# Remark on the chlorine sticking probability

The manuscript models a molybdenum film etched in a chlorine/argon plasma while the ion energy switches between 20 and 100 eV. It concludes that the shape of the etch-rate curve shows that about one in forty arriving chlorine atoms sticks to an empty site. I agree that the shape contains a hidden supply rate, but it does not contain that probability.

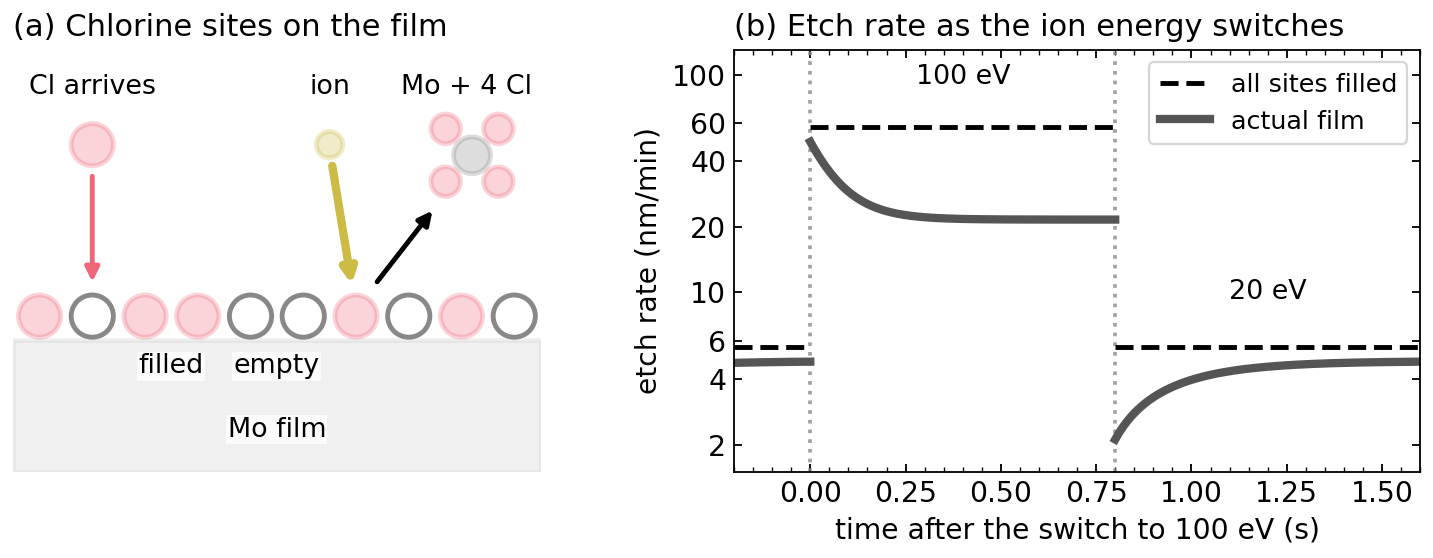

In this model only chlorine-filled sites etch, so the solid curve divided by the dashed line in panel (b) is the filled fraction $\theta$. Please read this ratio at the right-hand end of the 100 eV interval, where the curve is flat. Then return to the start of the interval: the excess over the flat level falls to $1/e$ of its initial value in about $\tau = 0.08$ s (the rates must be subtracted as numbers, since the axis is logarithmic).

Sites fill at a rate $a$ per empty site and are emptied at a rate $y$ per filled site. The relaxation time is therefore $\tau = 1/(a+y)$ and the flat level is $\theta = a/(a+y)$, which gives

$$a=\frac{\theta}{\tau}\approx 5\ \text{s}^{-1},\qquad y=\frac{1-\theta}{\tau}\approx 8\ \text{s}^{-1}.$$

The 20 eV interval provides a check. Its recovery is slower and its final filled fraction higher, yet $\theta/\tau$ should give the same $a$, because the chlorine supply has not changed.

The height of the dashed line adds one more quantity. At 100 eV it stands near 57 nm/min, or 0.95 nm/s. Dividing by $y$ gives 0.12 nm, the thickness of metal that one full load of surface chlorine can carry away. With the film's atomic density, $6.4\times10^{22}$ cm$^{-3}$, and the four chlorine atoms per molybdenum drawn in panel (a), this corresponds to about $3\times10^{15}$ chlorine sites per cm$^2$.

An empty surface would thus take up $5\times3\times10^{15}=1.5\times10^{16}$ chlorine atoms per cm$^2$ per second. This uptake is the product of the sticking probability and the arriving flux. Double one and halve the other, and every line in panel (b) stays where it is.

**What is needed.** The authors should state an independently determined, absolute flux of chlorine atoms at the film. Their model input, $5.9\times10^{17}$ cm$^{-2}$ s$^{-1}$, does return a probability of 0.025, but that value was itself assumed in computing the curves. A second run at twice the flux would not settle the matter: $a$ would double for any constant sticking probability.

If the method is to be applied to a real film, the dashed level must also be measured, with chlorine in ample supply, and the sputtering of bare molybdenum must be accounted for before the ratio of the two rates is read as a filled fraction.